## Appendix: Single misfit lines or dipoles in a buried Si$_{1-x}$Ge$_x$ base

### Problem

A Si$_{1-x}$Ge$_x$ base layer with $x=$ 0.15 and thickness $h=$ 30 nm lies on a (001) Si substrate and under a Si emitter layer of thickness $H$. The base is coherently strained to the substrate, and the emitter layer is free of misfit stress. Relaxation can begin in two ways:

- **Single line:** one misfit dislocation at the lower interface, at depth $D=H+h$ below the free surface.
- **Dipole:** the same line at depth $D$, and a line of opposite Burgers vector directly above it at the upper interface, at depth $H$.

The lines are long, straight, isolated and parallel to [110]. The model gives them the elastic energy of screw dislocations with Burgers vector magnitude $b$. The misfit-relieving component $b_x$ of the slip enters through the work of the misfit stress alone. Substrate, base and emitter have equal elastic constants, those of Si.

| Quantity | Value | Origin |
|---|---|---|
| $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |
| $C_{44}$ | 79.51 GPa | compiled value, Oses 2018 |
| $b$ | 0.4 nm | assumed |
| core cutoff radius $r_0$ | 0.4 nm | assumed |

1. Find the cap thickness at which the preferred configuration changes from single lines to dipoles.
2. Find the energy difference per unit length for an emitter layer of 100 nm and for a thick Si cap of 2000 nm.
3. Repeat the first calculation with half the cutoff radius.

### Solution

**Work of the misfit stress.** Let $\sigma$ be the magnitude of the misfit stress in the base. For a single line, the slip extends from the surface to depth $D$. For a dipole, it extends from depth $H$ to depth $D$. The emitter layer carries no misfit stress, so the base alone contributes, and in both cases the work released per unit length is

$$W=\sigma b_x h .$$

The composition enters through $\sigma$. Since $W$ is common to both configurations, it cancels from their comparison, which leaves the line energies.

**Stress of one line.** Let $z$ be the depth and $x$ the horizontal coordinate normal to the line, along $[1\bar10]$. A screw displacement $w(x,z)$ along [110] meets the shear constants $C'=(C_{11}-C_{12})/2$ for $\partial w/\partial x$ and $C_{44}$ for $\partial w/\partial z$. Equilibrium therefore requires

$$C'\frac{\partial^2 w}{\partial x^2}+C_{44}\frac{\partial^2 w}{\partial z^2}=0 .$$

With $\lambda=\sqrt{C_{44}/C'}$, the line at depth $D$ and its image at height $D$ above the surface give

$$w=-\frac{b}{2\pi}\left[\arctan\frac{D-z}{\lambda x}+\arctan\frac{D+z}{\lambda x}\right].$$

This solution has a displacement jump of magnitude $b$ across the strip $x=0$, $0<z<D$, and $\partial w/\partial z=0$ at the free surface $z=0$. On the strip, the shear stress $C'\,\partial w/\partial x$ is

$$\tau_D(z)=\frac{Kb}{2\pi}\left[\frac{1}{D-z}+\frac{1}{D+z}\right],\qquad K=\sqrt{C_{44}C'} .$$

**Energy of one line.** The elastic energy per unit length is half the product of stress and jump, integrated over the strip. By convention, the singular first term is integrated up to $z=D-r_0$, and the regular image term up to $z=D$. Then

$$E(D)=\frac{Kb^2}{4\pi}\left[\ln\frac{D}{r_0}+\ln 2\right]=A\ln\frac{2D}{r_0},\qquad A=\frac{Kb^2}{4\pi}.$$

**Energy of the dipole.** The upper line has self-energy $E(H)$. Its slip, of opposite sign, occupies $0<z<H$ in the stress field of the lower line. The interaction energy is

$$E_{\rm int}=-b\int_0^H\tau_D\,dz=-2A\ln\frac{D+H}{D-H}=-2A\ln\frac{2H+h}{h}.$$

The dipole energy is $E(D)+E(H)+E_{\rm int}$. Subtracting the single-line energy $E(D)$ gives

$$\Delta E=E_{\rm dipole}-E_{\rm single}=A\ln\frac{2Hh^2}{r_0(2H+h)^2}.$$

A positive $\Delta E$ favours the single line, and a negative $\Delta E$ favours the dipole.

**Crossover condition.** Setting $\Delta E=0$ gives

$$2Hh^2=r_0(2H+h)^2,$$

or, as a quadratic equation in $H$,

$$4r_0H^2+(4r_0h-2h^2)H+r_0h^2=0 .$$

Its roots are

$$H_\pm=\frac{h}{4r_0}\left[h-2r_0\pm\sqrt{h(h-4r_0)}\right].$$

They are real and distinct for $h>4r_0$. Between them $\Delta E>0$; outside them $\Delta E<0$. For $h\gg r_0$, the square root tends to $h$, so the upper root becomes

$$H_+\simeq\frac{h^2}{2r_0}.$$

**1. Cap thickness.** The terms in the bracket are

$$h-2r_0=29.20\ \text{nm},\qquad \sqrt{h(h-4r_0)}=29.19\ \text{nm}.$$

The prefactor $h/(4r_0)$ is the pure number 18.75. Hence

$$H_+=1095\ \text{nm},\qquad H_-=0.206\ \text{nm}.$$

The lower root is smaller than $r_0$. With the requirement $H\ge r_0$, which keeps the core of the upper line inside the solid, it drops out. The change from single lines to dipoles with increasing cap thickness therefore occurs at $H_+$. The limiting formula gives 1125 nm, which is 2.8 % above the full root.

**2. Energy differences.** The shear constants and the energy scale are

$$C'=50.85\ \text{GPa},\qquad K=63.59\ \text{GPa},$$

$$A=\frac{Kb^2}{4\pi}=8.10 × 10⁻¹⁰\ \text{J/m}=5.05\ \text{eV/nm}.$$

Write $Q=2Hh^2/[r_0(2H+h)^2]$, a pure number, so that $\Delta E=A\ln Q$.

| $H$ (nm) | $Q$ | $\Delta E$ (eV/nm) | Lower energy |
|---|---|---|---|
| 100 | 8.51 | 10.8 | single line |
| 2000 | 0.554 | −2.98 | dipole |

The emitter layer is thinner than $H_+$, so the model favours a single line at the lower interface. Under the thick cap, the attraction between the two lines outweighs the self-energy of the upper line, and the dipole is favoured.

**3. Half the cutoff radius.** Replacing $r_0$ by $r_0/2=$ 0.200 nm in the full root gives

$$H_+=2220\ \text{nm}.$$

This exceeds the thick cap of 2000 nm, for which the single line now has the lower energy. The choice for the emitter layer of 100 nm is unchanged. The modulus factor $K$ and the Burgers vector magnitude $b$ set the size of $\Delta E$ but cancel from $H_+$ at fixed $r_0$.

The dipole is compared with the single line in the plot of $\Delta E$ against cap thickness $H$, for $r_0=$ 0.4 nm and half that value, with $h=$ 30 nm and $b=$ 0.4 nm held fixed. Halving $r_0$ raises the whole curve by the same amount, $A\ln 2$, and moves its zero crossing from below the thick cap's thickness to above it. At the emitter layer's thickness both curves lie well above zero.

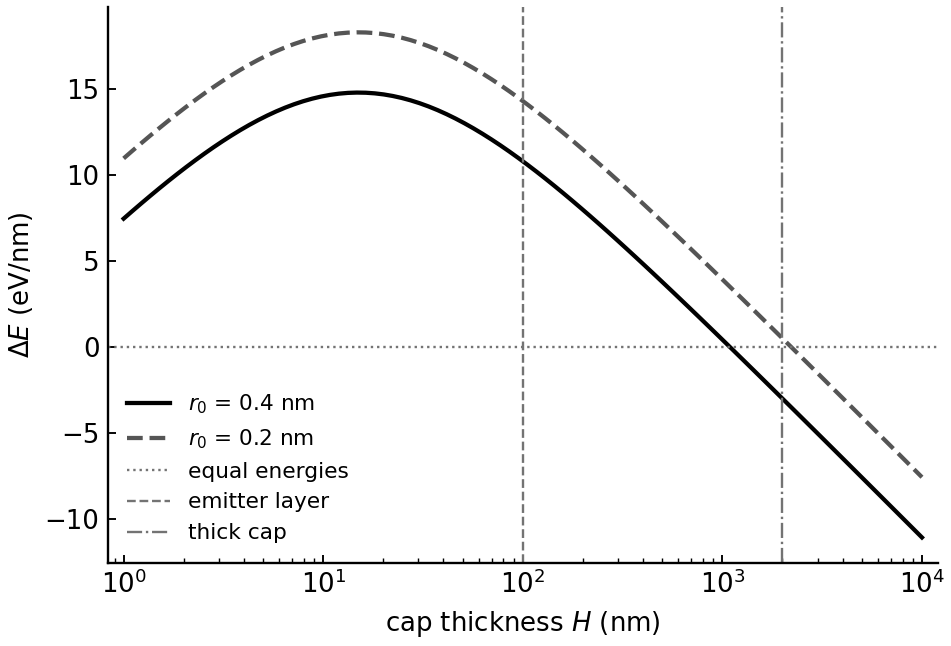

**Result.** For the assumed $r_0=$ 0.4 nm, the model changes from single misfit lines to dipoles at a Si cap thickness of 1.09 µm.